# When the gate pad and the stack disagree for a nanosecond

Dear Elena,

The breakdown voltage of your HfO₂ metal-gate stacks under short pulses follows from a damage integral over the voltage that the stack itself feels. The waveform you set is the one at the pads. Putting the second in place of the first is the assumption I examine here, for both inversion and accumulation.

## Where the assumption enters

All voltages below are magnitudes. Let $u(t)$ be the voltage between the gate metal and the carrier layer's supply node, and let $V(t)$ be the pad voltage. Three premises define the model:

- At constant $u$ the characteristic time to breakdown scales as $u^{-n}$, with integer $n\ge 2$.
- Damage adds, whatever the order in which the voltages occur.
- Failures obey Weibull statistics with slope $\beta$ and weakest-link area scaling.

The survival probability after a pulse is then

$$S=\exp\!\left[-\frac{A}{A_0}\left(\frac{1}{t_0}\int\left(\frac{u}{V_0}\right)^{n}dt\right)^{\beta}\right],$$

where a device of area $A_0$ held at $V_0$ has characteristic time $t_0$.

Write the pad pulse as $V(t)=V_p\,s(t)$, with $s\ge0$ and peak value 1. If $u=V$, the integral is $V_p^n t_{\rm id}/V_0^n$, with the ideal effective time $t_{\rm id}=\int s^n dt$. Setting $S=1/e$ gives the peak voltage

$$V_{63}=V_0\left(\frac{t_0}{t_{\rm id}}\right)^{1/n}\left(\frac{A_0}{A}\right)^{1/(n\beta)} .$$

A rectangle of length $t_p$ has $t_{\rm id}=t_p$. A linear ramp of length $T$ that ends in an abrupt return to zero has $t_{\rm id}=T/(n+1)$. An abrupt rise followed by decay as $e^{-t/T}$ has $t_{\rm id}=T/n$. A train of $N$ equal pulses has $N$ times the effective time of one, so $V_{63}$ is multiplied by $N^{-1/n}$.

The step $u=V$ requires the stack to charge without delay.

## What replaces it

Let a resistance $R$ feed a constant capacitance $C$, with no leakage through the stack and the same $u$ over its whole area. With $\tau=RC$,

$$\tau\frac{du}{dt}+u=V,\qquad u(t)=\int_0^\infty e^{-x}\,V(t-\tau x)\,dx .$$

Since this equation is linear, $u$ is proportional to $V_p$. The formula for $V_{63}$ therefore survives, with $t_{\rm id}$ replaced by

$$t_{\rm eff}=\int (u/V_p)^n\,dt .$$

The sign of the correction follows at once. The weights $e^{-x}$ integrate to one and $u^n$ is a convex function of $u\ge0$, so Jensen's inequality bounds $u^n$ by the same weighted average of $V^n$. Integrating over time gives $t_{\rm eff}\le t_{\rm id}$. The lag can raise the pad voltage $V_{63}$ or leave it unchanged, but cannot lower it.

## The first correction

Take a pulse that jumps from 0 to $s_1$, varies smoothly to $s_2$, and then drops to 0. Either jump may be absent. I expand to first order in $\tau$ at fixed $n$ and fixed pulse shape. Three contributions arise.

**The smooth part.** Iterating the circuit equation gives $u=V-\tau V'+\dots$, where the prime is a time derivative. The effective time changes by

$$-n\tau\int s^{n-1}s'\,dt=-\tau\,(s_2^n-s_1^n).$$

**The rise.** Just after the jump, $u/V_p$ follows $s_1(1-e^{-t/\tau})$ to leading order. The missing effective time is

$$s_1^n\tau\int_0^\infty\left[1-(1-e^{-x})^n\right]dx .$$

With $y=1-e^{-x}$ the integral becomes

$$\int_0^1\frac{1-y^n}{1-y}\,dy=\sum_{k=1}^{n}\frac1k\equiv H_n .$$

**The fall.** After the drop the stack discharges as $s_2e^{-t/\tau}$ to leading order. This adds $s_2^n\tau/n$.

Together they give the first correction:

$$\boxed{\,t_{\rm eff}=t_{\rm id}-\tau\left[(H_n-1)\,s_1^n+\left(1-\frac1n\right)s_2^n\right]\,}$$

The cost comes from the abrupt edges. For the rectangle, $s_1=s_2=1$ and the bracket equals $H_n-1/n=H_{n-1}$. For the abrupt rise with exponential decay it is $H_n-1$. For the ramp it is $1-1/n$.

The rectangle can also be integrated without the expansion. With $a=1-e^{-t_p/\tau}$, the charging part contributes $t_p-\tau\sum_{k=1}^{n}a^k/k$ and the discharge contributes $\tau a^n/n$. Hence

$$t_{\rm eff}=t_p-\tau\sum_{k=1}^{n-1}\frac{a^k}{k}.$$

Because $1-a^k\le k(1-a)$, replacing the sum by $H_{n-1}$ changes it by at most $(n-1)e^{-t_p/\tau}$.

## A pulse without jumps

If $s_1=s_2=0$, the first-order term vanishes. For a twice differentiable pulse whose value and slope vanish at both ends, the next term comes from $u=V-\tau V'+\tau^2V''-\dots$:

$$\tau^2\int\left[n s^{n-1}s''+\frac{n(n-1)}2s^{n-2}s'^2\right]dt
=-\frac{n(n-1)}2\tau^2\int s^{n-2}s'^2\,dt .$$

The equality uses one integration by parts.

For $s=\sin^2(\pi t/T)$ on $0<t<T$, the ideal effective time is $t_{\rm id}=T\binom{2n}{n}/4^n$. The remaining integral is

$$\int s^{n-2}s'^2dt=\frac{4\pi^2}{T^2}\,\frac{t_{\rm id}}{2n-1},$$

so the fractional loss is

$$\frac{t_{\rm id}-t_{\rm eff}}{t_{\rm id}}=\frac{2\pi^2n(n-1)}{2n-1}\left(\frac{\tau}{T}\right)^2 .$$

## How large it is in your two polarities

I use a model stack with an assumed capacitance of 2 pF. In inversion the source and drain feed the carrier layer through an assumed 100 Ω. In accumulation the well contact feeds it through an assumed 300 Ω. I assume $n=$ 40 and $\beta=$ 1 for both polarities, so that their difference here comes from the supply resistance alone. The time constants are 0.200 ns in inversion and 0.600 ns in accumulation.

Let every pulse have the same ideal effective time, 10 ns. The ideal theory then assigns all of them the same $V_{63}$ within a given polarity. This fixes their lengths: the ramp lasts 410 ns, the decay constant is 400 ns, and the sine-squared pulse lasts 112 ns.

The table lists the fraction of effective time lost. Its middle columns use the leading corrections above. The last column integrates $u^n$ numerically from the circuit equation.

| Pulse | Inversion, leading term (%) | Accumulation, leading term (%) | Accumulation, full integral (%) |
|---|---:|---:|---:|
| Rectangle | 8.51 | 25.5 | 25.5 |
| Abrupt rise, exponential decay | 6.56 | 19.7 | 17.7 |
| Linear ramp, abrupt return | 1.95 | 5.85 | 5.69 |
| Sine squared | 0.123 | 1.11 | 1.10 |

In accumulation the sine-squared pulse loses less than a tenth of what the rectangle loses, although the ideal theory treats the two as equivalent. For the rectangle, replacing the finite sum by $H_{n-1}$ shifts it by at most 2.3 × 10⁻⁶ in accumulation.

## Small in voltage, larger in the slopes

For the rectangle define the lost fraction $\delta=H_{n-1}\tau/t_p$. In the range where the finite sum may be replaced by $H_{n-1}$,

$$\frac{V_{63}}{V_{63}^{\rm id}}=(1-\delta)^{-1/n}=1+\frac{\delta}{n}+\dots$$

The power $1/n$ suppresses the shift in voltage. It gives no such protection to an exponent read from the slope of your data. Differentiating at fixed area and $\tau$ gives

$$\frac{d\ln V_{63}}{d\ln t_p}=-\frac{1}{n(1-\delta)},\qquad n_{\rm app}=n(1-\delta).$$

The apparent exponent is too small by the full fraction $\delta$.

Area scaling is affected too. Suppose you compare devices with the same $R$ while $C$, and hence $\tau$, grows in proportion to $A$. Then

$$\frac{d\ln V_{63}}{d\ln A}=-\frac1{n\beta}+\frac{\delta}{n(1-\delta)} .$$

A larger device has more weak spots, which lowers $V_{63}$, but it also charges more slowly, which raises it. If you know the true $n$ and read this slope as $-1/(n\beta_{\rm app})$, you obtain

$$\frac1{\beta_{\rm app}}=\frac1\beta-\frac{\delta}{1-\delta}.$$

For the model stack and the 10 ns rectangle:

| Quantity | Inversion | Accumulation |
|---|---:|---:|
| Rise of $V_{63}$ (%) | 0.223 | 0.739 |
| Apparent $n$ | 36.6 | 29.8 |
| Apparent $\beta$ | 1.10 | 1.52 |

The two polarities were given the same $n$ and $\beta$, yet their apparent values differ. In this model a polarity difference in the fitted exponents is therefore no proof of a difference in the breakdown physics.

Pulse length $t_p$ sets how far the apparent exponent of the rectangle falls below the true $n=$ 40, plotted here with the time constants held at 0.200 ns in inversion and 0.600 ns in accumulation. Both curves approach the true value as the pulse gets longer, while towards short pulses they drop and separate, with accumulation always the lower.

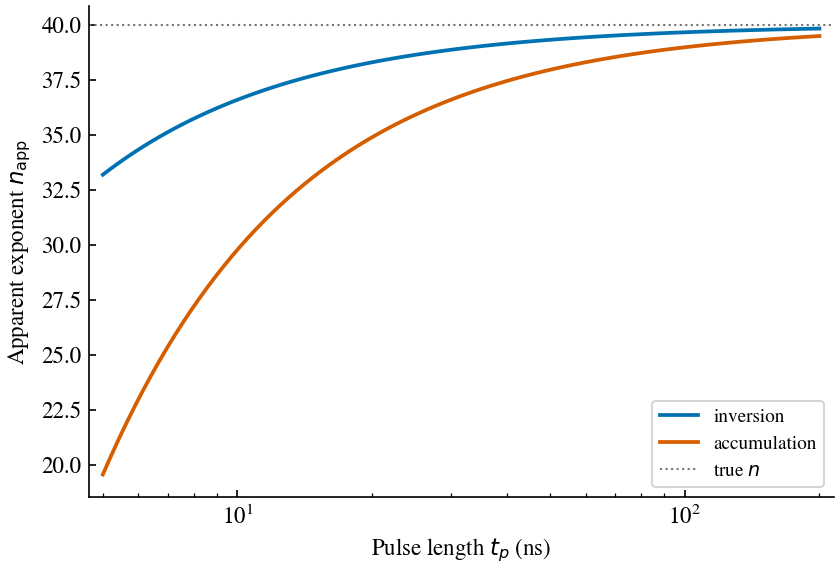

## What I would change in the analysis

For rectangles, plot $\ln V_{63}$ against $\ln(t_p-H_{n-1}\tau)$ instead of $\ln t_p$. Under the premises above the slope is $-1/n$. Since $H_{n-1}$ contains $n$, start from a trial value and repeat the fit until the two agree.

The rule for $N$ pulses needs no change if $u$ returns to zero between them. Each pulse then contributes the same $t_{\rm eff}$, and the factor $N^{-1/n}$ remains. A pulse train at fixed pulse length thus gives $n$ without knowledge of $\tau$, while a series of different pulse lengths mixes the two. If the first yields a larger $n$ than the second, charging lag is a candidate, and the difference predicted for it is $n\delta$.

Yours,
Martin